# Snoek relaxation: strength and orientation dependence

## 1. Premises and conventions

**Crystal.** The host is a body-centred cubic single crystal with lattice parameter $a$. The conventional cell holds two host atoms, so the volume per host atom is $v_0=a^3/2$. The axes 1, 2, 3 are the cube axes.

**Solute.** Solute atoms sit on octahedral sites, which are the face centres and edge midpoints of the cell. Each site has two nearest host atoms, at distance $a/2$, on a line along one cube axis $p$. This axis labels the orientation of the site. The three orientations have equal numbers of sites.

**Concentration.** $c_p$ is the number of solute atoms of orientation $p$ per host atom, and $c=c_1+c_2+c_3$ is fixed.

**Further premises.**

- The solution is dilute: solute atoms neither interact nor block each other's sites.
- Stress and temperature are uniform, and $T$ is constant.
- Strains are small and are measured from the solute-free, stress-free crystal of volume $V=Nv_0$ with $N$ host atoms.
- Strain is linear in stress and concentration:

$$\varepsilon_{ij}=\varepsilon^{\rm el}_{ij}+\sum_p c_p\lambda^{(p)}_{ij},\qquad \lambda^{(p)}_{ij}=\frac{\partial\varepsilon_{ij}}{\partial c_p}.$$

- The elastic part $\varepsilon^{\rm el}$ follows from the unrelaxed compliances $S_{11},S_{12},S_{44}$, which do not depend on how the solute is distributed over orientations. The $\lambda^{(p)}$ do not depend on stress.

Tensile stress is positive. Repeated indices $i,j$ are summed in $\sigma_{ij}\lambda_{ij}$; sums over $p$ are written out. $S_{44}$ relates engineering shear strain to shear stress: $2\varepsilon_{12}=S_{44}\sigma_{12}$.

**Goal.** Find the extra compliance $\delta(1/E)$ gained when the solute redistributes over the three orientations under uniaxial stress along a unit vector $\mathbf g=(g_1,g_2,g_3)$.

## 2. Shape of the dipole

Take $p=3$. The site has a fourfold axis along 3, so $\lambda^{(3)}$ is unchanged by a quarter turn about that axis. The turn replaces index 1 by 2, and index 2 by 1 with a change of sign. Hence:

- $\lambda_{11}=\lambda_{22}$;
- $\lambda_{12}=-\lambda_{21}=-\lambda_{12}$, so $\lambda_{12}=0$;
- $\lambda_{13}=\lambda_{23}$ and $\lambda_{23}=-\lambda_{13}$, so both vanish.

Call the component along the site axis $\lambda_1$ and the two transverse ones $\lambda_2$. The other orientations follow by cubic symmetry:

$$\lambda^{(p)}_{ij}=\lambda_2\,\delta_{ij}+\ell\,\delta_{ip}\delta_{jp},\qquad \ell=\lambda_1-\lambda_2. \tag{1}$$

## 3. Energy of a dipole under stress

Apply the stress along a path $t\sigma_{ij}$, with $t$ running from 0 to 1. At constant temperature the Gibbs function obeys

$$dG=-V\varepsilon_{ij}\sigma_{ij}\,dt+\sum_p\mu_p\,dN_p,\qquad N_p=Nc_p .$$

Mixed second derivatives of $G$ are equal, so

$$\frac{\partial\mu_p}{\partial t}=-V\sigma_{ij}\frac{\partial\varepsilon_{ij}}{\partial N_p}=-\frac VN\,\sigma_{ij}\lambda^{(p)}_{ij}=-v_0\,\sigma_{ij}\lambda^{(p)}_{ij}.$$

The right side does not depend on $t$. Integrate from 0 to 1, and use the dilute-solution form at zero stress, where the three orientations are equivalent:

$$\mu_p=\mu_0+kT\ln c_p-kT\,u_p,\qquad u_p=\frac{v_0\,\sigma_{ij}\lambda^{(p)}_{ij}}{kT}. \tag{2}$$

Thus stress lowers the energy of a dipole by $kTu_p$.

## 4. Equilibrium populations

Reorientation conserves $\sum_pN_p$. At equilibrium $\sum_p\mu_p\,dN_p=0$ for every such change, so the three $\mu_p$ are equal. With (2),

$$c_p=c\,\frac{e^{u_p}}{e^{u_1}+e^{u_2}+e^{u_3}} .$$

Let $\bar u=(u_1+u_2+u_3)/3$ and assume $|u_p-\bar u|\ll1$. A common factor $e^{\bar u}$ cancels. To first order the numerator becomes $1+u_p-\bar u$ and the denominator becomes 3, because the deviations sum to zero. Hence

$$n_p\equiv c_p-\frac c3=\frac c3\,(u_p-\bar u). \tag{3}$$

From (1), $\sigma_{ij}\lambda^{(p)}_{ij}=\lambda_2(\sigma_{11}+\sigma_{22}+\sigma_{33})+\ell\sigma_{pp}$, without a sum over $p$. The first term is common to all orientations and drops out:

$$n_p=\frac{c\,v_0\,\ell}{3kT}\left(\sigma_{pp}-\bar\sigma\right),\qquad \bar\sigma=\tfrac13(\sigma_{11}+\sigma_{22}+\sigma_{33}). \tag{4}$$

## 5. Relaxation of the compliances

Just after a sudden loading the populations are still $c/3$. Redistribution then adds the strain

$$\delta\varepsilon_{ij}=\sum_p n_p\lambda^{(p)}_{ij}=\lambda_2\delta_{ij}\sum_pn_p+\ell\sum_pn_p\,\delta_{ip}\delta_{jp}.$$

The first sum is zero. Define

$$B=\frac{c\,v_0}{kT}(\lambda_1-\lambda_2)^2 .$$

With (4),

$$\delta\varepsilon_{pp}=\frac B3\,(\sigma_{pp}-\bar\sigma),\qquad \delta\varepsilon_{ij}=0\quad(i\neq j). \tag{5}$$

Read off the compliances:

- Stress $\sigma_{11}$ alone has $\bar\sigma=\sigma_{11}/3$. Then $\delta\varepsilon_{11}=\tfrac29B\sigma_{11}$ and $\delta\varepsilon_{22}=-\tfrac19B\sigma_{11}$.
- Stress $\sigma_{12}=\sigma_{21}$ alone has no diagonal components, so it gives no relaxation.

Therefore

$$\delta S_{11}=\tfrac29B,\quad \delta S_{12}=-\tfrac19B,\quad \boxed{\;\delta(S_{11}-S_{12})=\frac13\frac{c\,v_0}{kT}(\lambda_1-\lambda_2)^2,\qquad \delta S_{44}=0\;} \tag{6}$$

Also $\delta(S_{11}+2S_{12})=0$: hydrostatic stress does not relax, because it favours no orientation.

## 6. Uniaxial stress in an arbitrary direction

For uniaxial stress $\sigma$ along $\mathbf g$, $\sigma_{ij}=\sigma g_ig_j$. Hence $\sigma_{pp}=\sigma g_p^2$ and $\bar\sigma=\sigma/3$. The added strain along $\mathbf g$ is

$$\delta\varepsilon_g=\sum_{i,j}g_ig_j\,\delta\varepsilon_{ij}=\frac{B\sigma}3\sum_pg_p^2\left(g_p^2-\tfrac13\right)=\frac{B\sigma}3\left(\sum_pg_p^4-\tfrac13\right).$$

Let

$$\Gamma=g_1^2g_2^2+g_2^2g_3^2+g_3^2g_1^2 .$$

Squaring $g_1^2+g_2^2+g_3^2=1$ gives $\sum_pg_p^4=1-2\Gamma$. The bracket becomes $\tfrac23-2\Gamma=\tfrac23(1-3\Gamma)$. Dividing by $\sigma$,

$$\boxed{\;\delta\!\left(\frac1E\right)=\frac29\,\frac{c\,v_0}{kT}\,(\lambda_1-\lambda_2)^2\,(1-3\Gamma)\;} \tag{7}$$

**Extremes.** Since the $g_p^2$ sum to 1,

$$1-3\Gamma=\frac32\sum_p\left(g_p^2-\tfrac13\right)^2\ge0 .$$

- The relaxation vanishes if and only if $g_1^2=g_2^2=g_3^2=\tfrac13$, which is $\langle111\rangle$. Such a stress makes equal angles with all three dipole axes, so $u_1=u_2=u_3$.
- Since $\Gamma\ge0$, the relaxation is largest at $\Gamma=0$. Then each product $g_p^2g_q^2$ with $p\neq q$ is zero, so two cosines vanish. This is $\langle100\rangle$.
- Along $\langle110\rangle$, $\Gamma=\tfrac14$, and the relaxation is one quarter of the $\langle100\rangle$ value.

**Sign of the distortion.** The difference $\lambda_1-\lambda_2$ enters squared. Equation (7) therefore gives its magnitude and not its sign.

**Random polycrystal.** Suppose every grain carries the same uniaxial stress and the grain orientations are random. The mean of $g_1^2g_2^2$ over the sphere is $\tfrac1{15}$, so the mean of $\Gamma$ is $\tfrac15$, and (7) averages to $\tfrac4{45}B$.

## 7. Shear on a general plane

Let shear stress $s$ act on the plane with normal $\mathbf g$, in the direction of a unit vector $\mathbf h\perp\mathbf g$. Then $\sigma_{ij}=s(g_ih_j+h_ig_j)$, $\sigma_{pp}=2s\,g_ph_p$ and $\bar\sigma=0$. The added engineering shear is $2\sum_pg_ph_p\,\delta\varepsilon_{pp}$. With (5),

$$\delta\!\left(\frac1{G_{gh}}\right)=\frac{4B}3\sum_pg_p^2h_p^2 ,$$

where $G_{gh}$ is the shear modulus at this imposed stress.

- Cube plane, cube direction: the sum is 0. This is $\delta S_{44}=0$.
- $\mathbf g\parallel[110]$, $\mathbf h\parallel[1\bar10]$: the sum is $\tfrac12$, which gives $\tfrac23B=2\,\delta(S_{11}-S_{12})$.

## 8. Relaxation strength

The relaxation strength $\Delta$ compares the added compliance with the unrelaxed one, $1/E_U$. For $\sigma_{ij}=\sigma g_ig_j$ the elastic strains are

$$\varepsilon^{\rm el}_{pp}=\sigma\left[(S_{11}-S_{12})g_p^2+S_{12}\right],\qquad \varepsilon^{\rm el}_{ij}=\tfrac12S_{44}\,\sigma g_ig_j\quad(i\ne j).$$

Project on $\mathbf g$. The off-diagonal sum $\sum_{i\neq j}g_i^2g_j^2$ equals $2\Gamma$, so

$$\frac1{E_U}=(S_{11}-S_{12})(1-2\Gamma)+S_{12}+S_{44}\Gamma
=S_{11}-2\left(S_{11}-S_{12}-\tfrac12S_{44}\right)\Gamma. \tag{8}$$

Inserting the changes (6) into (8) gives $\tfrac29B-\tfrac23B\Gamma$, in agreement with (7). The relaxation strength is

$$\Delta(\mathbf g)=E_U\,\delta\!\left(\frac1E\right)=\frac{2B}{9}\,\frac{1-3\Gamma}{S_{11}-2\left(S_{11}-S_{12}-\frac12S_{44}\right)\Gamma}. \tag{9}$$

## 9. From strength to loss peak

**Jumps.** Let solute atoms jump between nearest octahedral sites, a distance $a/2$ apart. Each site has four such neighbours, two of each of the other orientations. Let $w$ be the stress-free rate from one orientation to one given other orientation, summed over its two jumps.

**Effect of stress.** Stress lowers the site energy by $kTu_p$ and the saddle energy between $p$ and $q$ by $kTs_{pq}$, with $s_{pq}=s_{qp}$ because both directions cross the same saddle. The two jumps from $p$ to $q$ are related by inversion, which leaves stress unchanged, so they share one $s_{pq}$. With a rate prefactor independent of stress, the rate is $w\,e^{s_{pq}-u_p}$.

**Rate equation.** Write $c_p=c/3+n_p$ and keep first order. The saddle terms cancel between forward and backward jumps:

$$\dot n_p=w\sum_{q\ne p}(n_q-n_p)+\frac{wc}3\sum_{q\neq p}(u_p-u_q).$$

Use $\sum_qn_q=0$ in the first sum and the definition of $\bar u$ in the second:

$$\dot n_p=-3w\left[n_p-\frac c3(u_p-\bar u)\right]. \tag{10}$$

The populations approach (3) with a single relaxation time $\tau=1/(3w)$, the same for every stress direction.

**Periodic stress.** For $\sigma\propto e^{i\omega t}$, with $t$ now the time, (10) gives $n_p$ equal to its equilibrium value divided by $1+i\omega\tau$. The complex compliance is

$$J=\frac1{E_U}\left[1+\frac{\Delta}{1+i\omega\tau}\right].$$

Let $\phi$ be the angle by which strain lags stress, so that $\tan\phi=-\operatorname{Im}J/\operatorname{Re}J$. With $x=\omega\tau$,

$$\tan\phi=\frac{\Delta\,x}{1+x^2+\Delta}=\frac{\Delta}{x+(1+\Delta)/x}.$$

For $\Delta>0$ the last denominator is smallest at $x=\sqrt{1+\Delta}$, where it equals $2\sqrt{1+\Delta}$. Hence

$$(\tan\phi)_{\max}=\frac{\Delta}{2\sqrt{1+\Delta}}. \tag{11}$$

Along $\langle111\rangle$, $\Delta=0$ and this mechanism gives no loss.

## 10. Illustration: oxygen in a tantalum wiring film

The model is a free-standing single-crystal strip of tantalum, loaded along its length, with dissolved oxygen that meets the premises above. Three strips are compared, cut along different directions.

**Conditions.** $T=$ 420 K; $c=$ 0.001 oxygen atoms per tantalum atom; stress amplitude 10 MPa.

**Assumed model parameters.**

- Lattice parameter $a=$ 0.33 nm.
- Dipole anisotropy $\lambda_1-\lambda_2=$ 0.5.
- Unrelaxed compliances $S_{11}=$ 0.007, $S_{12}=$ −0.0026 and $S_{44}=$ 0.012, all in GPa⁻¹.

**Step 1.** The volume per host atom is $v_0=a^3/2=$ 0.0180 nm³.

**Step 2.** The common factor is $B=$ 7.75 × 10⁻⁴ GPa⁻¹.

**Step 3.** Equations (7), (8), (9) and (11) give:

| Strip axis | $\Gamma$ | $1/E_U$ (GPa⁻¹) | $\delta(1/E)$ (GPa⁻¹) | $\Delta$ | $(\tan\phi)_{\max}$ |
|---|---|---|---|---|---|
| $\langle100\rangle$ | 0 | 0.00700 | 1.72 × 10⁻⁴ | 0.0246 | 0.0121 |
| $\langle110\rangle$ | 1/4 | 0.00520 | 4.30 × 10⁻⁵ | 0.00828 | 0.00412 |
| $\langle111\rangle$ | 1/3 | 0.00460 | 0 | 0 | 0 |

**Step 4: check of linearity.** Along $\langle100\rangle$ the largest difference between the $u_p$ is $v_0(\lambda_1-\lambda_2)\sigma/kT=$ 0.0155. The linear result gives an added strain of 1.72 × 10⁻⁶ at the stress amplitude held constant. The full Boltzmann populations of Section 4 give 1.0026 times this value.

In this model $\delta(1/E)$ along $\langle110\rangle$ is one quarter of that along $\langle100\rangle$, while $\Delta$ is 0.337 of its $\langle100\rangle$ value. The two ratios differ because $1/E_U$ also changes with direction.

Both $\Delta$ and $\delta(1/E)$ fall steadily from $\langle100\rangle$ at $\Gamma=0$ to zero at $\langle111\rangle$, where $\Gamma=\tfrac13$, but $\Delta$ lies higher at every direction in between. Each is plotted against $\Gamma$ as a fraction of its own $\langle100\rangle$ value, with the compliances fixed at $S_{11}=$ 0.007, $S_{12}=$ −0.0026 and $S_{44}=$ 0.012 GPa⁻¹.

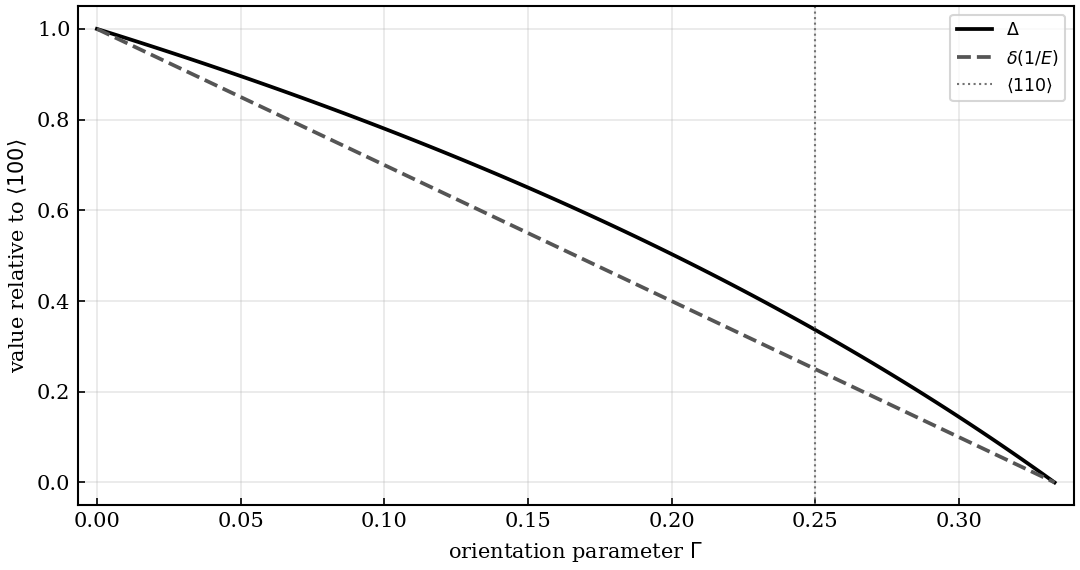

